Logarithmic corrections from a marginally irrelevant field

At each "Predict", work out an answer before reading on.

1. Dimensional analysis

The model is a square-lattice Ising magnet of spacing a, with a fraction p of its sites vacated independently at random. Let t₀ = (T − Tc)/Tc, where Tc is the transition temperature of the diluted model. Coarse graining to the length a·e^l turns t₀ into a running thermal field t(l).

Take as premises the properties of the pure Ising fixed point: the energy density ε has correlation 1/r², the product ε×ε contains the identity but no ε term, and t has eigenvalue y = 1. Represent weak dilution by Gaussian noise in the local thermal field, with covariance g·δ(r − r′).

Predict: does g grow or shrink under coarse graining?

The thermal field has dimension length^(−y) and the delta function has length^(−2). Hence g has dimension length^(2−2y), and its eigenvalue 2y − 2 vanishes. The disorder is marginal, and second order must decide.

Averaging n replicas over the noise gives the weight exp ∫(tE + gΦ)d²r, with E = Σ ε_α and Φ = Σ ε_α ε_β summed over pairs α < β. Use the second-order flow of conformal perturbation theory,

dg_k/dl = y_k g_k + π Σ K_ijk g_i g_j,

where the K are operator product coefficients and the sum runs over ordered pairs i, j. Contracting one shared replica index gives Φ×Φ → 2(n − 2)Φ and E×Φ → (n − 1)E. For n → 0, and to first order in t, dg/dl = −4πg² and dt/dl = (1 − 2πg)t. With u = 4πg,

du/dl = −u²,  dt/dl = (y − cu)t,  (1)

where y = 1 and c = 1/2.

From here on, take (1) as the premise, with general y > 0 and c ≥ 0, a small initial value u₀ > 0 obeying cu₀ < y, and 0 < |t₀| < 1. Stop the flow at the value l = s where |t| = 1, and define the correlation length as ξ = a·e^s.

2. The variable that separates the regimes

Predict: does u decay exponentially?

The first equation says d(1/u)/dl = 1, so the decay is algebraic. Inserting u in the second and integrating gives

u = u₀/(1 + u₀l),  t = t₀ e^(yl) (1 + u₀l)^(−c).  (2)

With Λ = ln(1/|t₀|), the stopping condition becomes

ys − c ln(1 + u₀s) = Λ.  (3)

The left side rises monotonically from zero, so the root is unique. Differentiating (3) gives the local exponent

ν_eff = d ln ξ/dΛ = 1/[y − cu(s)].  (4)

Since u(s) = u₀/(1 + z) with z = u₀s, the size of z selects the regime.

3. Small z: weak disorder or short lengths

Predict: does a logarithm appear in ξ here?

Put ln(1 + z) = z − z²/2 + … in (3) and write y₀ = y − cu₀. Then y₀s + cu₀²s²/2 + … = Λ, which inverts to

s = Λ/y₀ − cu₀²Λ²/(2y₀³) + …

The first term is a power law, ξ = a|t₀|^(−1/y₀), with a shifted exponent. The second bends the plot of ln ξ against Λ toward the pure slope 1/y. For u₀ → 0 the pure law ξ = a|t₀|^(−1/y) returns.

4. Large z: close to the transition

Here u = 1/l − 1/(u₀l²) + …, whose leading term has lost all memory of u₀.

Predict: if u vanishes, does the pure power law return?

It does not for c > 0, because the integral of 1/l diverges. Define w = 1 + u₀Λ/y. Multiplying (3) by u₀/y gives

1 + z = w + (cu₀/y) ln(1 + z).

One iteration yields ln(1 + z) = ln w + (cu₀/y)(ln w)/w + …. Equation (3) also reads ξ = a|t₀|^(−1/y)(1 + z)^(c/y), so

ξ = a|t₀|^(−1/y) w^(c/y) [1 + (c/y)² u₀ (ln w)/w + …].  (5)

For u₀Λ/y ≫ 1 this becomes

ξ ∝ |t₀|^(−1/y) |ln|t₀||^(c/y).

The strength u₀ survives in the amplitude, as u₀^(c/y), and drops out of both exponents. By (4), ν_eff approaches its limit as 1/y + c/(yΛ). The diluted Ising model has ξ ∝ |t₀|^(−1)|ln|t₀||^(1/2). For c = 0 the logarithm disappears.

5. The crossover

Predict: is the crossover length a power of 1/u₀?

Place the crossover at z = 1, where u has halved. Then s = 1/u₀, and (3) gives

ξ× = a·exp(1/u₀),  |t×| = 2^c exp(−y/u₀).  (6)

Both depend exponentially on 1/u₀. Halving u₀ squares ξ×/a.

In a sample of side L the flow ends no later than l = ln(L/a). The crossover therefore fits inside the sample if u₀ > 1/ln(L/a).

6. Specific heat: y = 1 against y > 1

Take the singular reduced free energy f per site to collect −(A/2)t(l)²e^(−2l) dl from each interval of the flow and −Be^(−2s) from the stopping scale, with positive constants A and B. By (2),

f = −t₀²G,  G = (A/2)J(s) + BJ′(s),

J(s) = ∫₀^s e^((2y−2)l) (1 + u₀l)^(−2c) dl.

Here (3) has been used to write e^(−2s) = t₀²J′(s). Define the reduced specific heat as C = −∂²f/∂t₀². Since dΛ/dt₀ = −1/t₀,

C = 2G − 3 dG/dΛ + d²G/dΛ².

Predict: which lengths dominate J?

For 1 < y < 2 the integrand grows exponentially at large l, so lengths near ξ dominate. Integration by parts gives

J = [J′(s)/(2y − 2)] [1 + 2cu(s)/(2y − 2) + …].

Every term of C then scales as J′(s) = (a/ξ)²/t₀², and (5) gives

C ∝ |t₀|^(2/y−2) |ln|t₀||^(−2c/y).

Taking y = 3/2 and c = 3/4 as the given values for the four-state Potts model, we obtain ξ ∝ |t₀|^(−2/3)|ln|t₀||^(1/2) and C ∝ |t₀|^(−2/3)/|ln|t₀||.

For y = 1 the exponential is absent, and all lengths between a and ξ contribute. With c = 1/2,

J = ln(1 + z)/u₀.  (7)

Because J′ = 1/(1 + z) and its derivatives are bounded, C = AJ plus bounded terms. For small z, J = s − u₀s²/2 + …, which tends to the pure logarithm Λ as u₀ → 0. For large z, J = (ln w)/u₀ + (ln w)/(2w) + …, so C diverges as ln|ln|t₀||. The two models share the power 1/2 of the logarithm in ξ, yet their specific heats differ in form.

7. A vanishing beta function

Replace the first equation of (1) by du/dl = −bu², with b > 0.

Predict: what becomes of the logarithm as b → 0?

The factor (1 + u₀l)^(−c) in (2) becomes (1 + bu₀l)^(−c/b), which tends to exp(−cu₀l). The crossover, now at s = 1/(bu₀), recedes to infinity. At b = 0 every u₀ is a fixed point, and this fixed line has a pure power law with the continuously varying exponent ν = 1/(y − cu₀). This is the leading law of section 3: for z ≪ 1 a marginally irrelevant field imitates a fixed line.

8. Numbers for the diluted magnet

The occupation of a site has variance p(1 − p), so set u₀ = κp(1 − p). Assume κ = 2 and a = 0.4 nm. The results below belong to this model, with y = 1 and c = 1/2. Equation (6) gives:

p = 0.02: u₀ = 0.0392, ξ× = 4.8 × 10¹⁰ nm, |t×| = 1.2 × 10⁻¹¹
p = 0.05: u₀ = 0.0950, ξ× = 1.5 × 10⁴ nm, |t×| = 3.8 × 10⁻⁵
p = 0.1: u₀ = 0.180, ξ× = 100 nm, |t×| = 0.0055

Predict: which dilution has passed its crossover at |t₀| = 0.001?

Solve (3) for s. The factor by which ξ exceeds the pure value a/|t₀| is √(1 + z), and (4) and (7) supply the other entries:

p = 0.02: z = 0.276, √(1 + z) = 1.13, ν_eff = 1.016, J = 6.21
p = 0.05: z = 0.681, √(1 + z) = 1.30, ν_eff = 1.029, J = 5.47
p = 0.1: z = 1.32, √(1 + z) = 1.52, ν_eff = 1.040, J = 4.67

The last has z > 1, and the first two have z < 1. In all three, J lies below the pure value Λ = 6.91.

For p = 0.1, compare the factor 1.523 with its approximations. The bare logarithm √(u₀Λ) gives 1.115, the form √w gives 1.498, and (5) with its correction gives 1.522. Each is closer than the one before.

The factor ξ|t₀|/a = √(1 + z), with s solved from (3), is plotted against |t₀| for the three dilutions at κ = 2. Each of these curves rises from the pure value 1 as |t₀| falls and passes √2 at its own crossover, which moves from |t×| = 0.0055 for p = 0.1 to 1.2 × 10⁻¹¹ for p = 0.02. For p = 0.1, the form √w follows the full result closely, whereas the bare logarithm √(u₀Λ) stays visibly below it even many decades past the crossover.

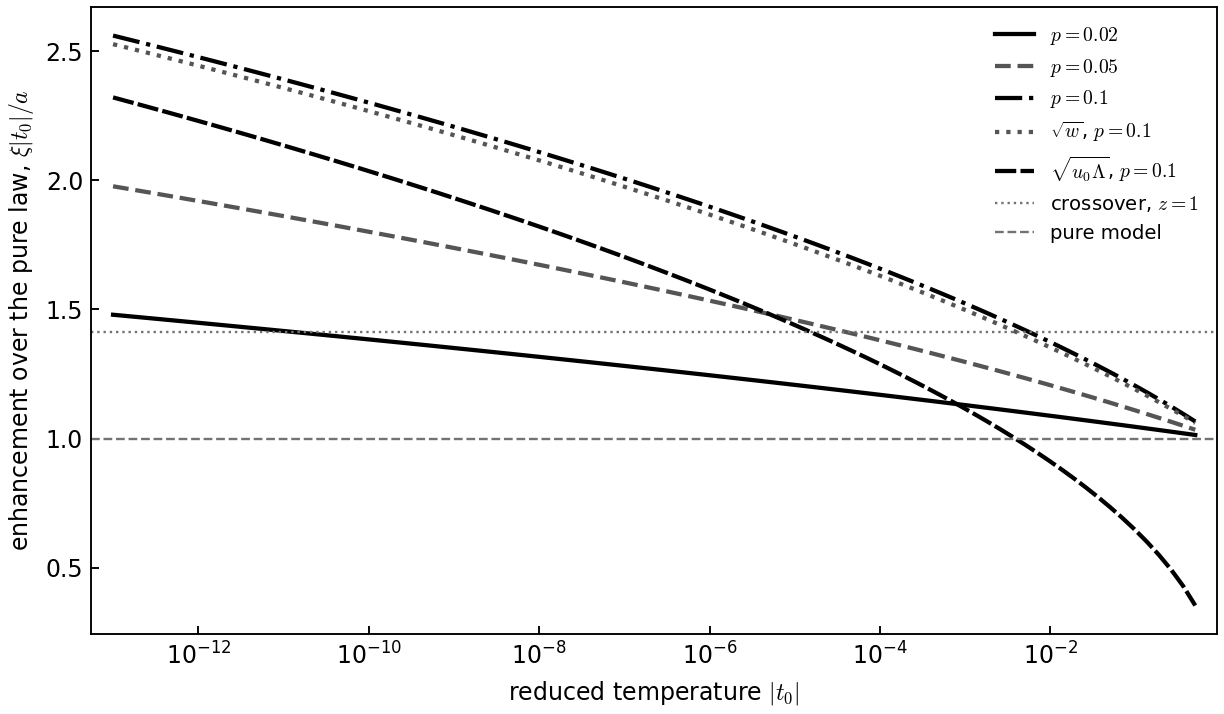

Finally, assume a sample of side L = 10 μm. The crossover fits inside it for u₀ > 0.0987, which on the dilute side means p > 0.052. At weaker dilution z stays below 1 up to the sample size, however closely T approaches Tc.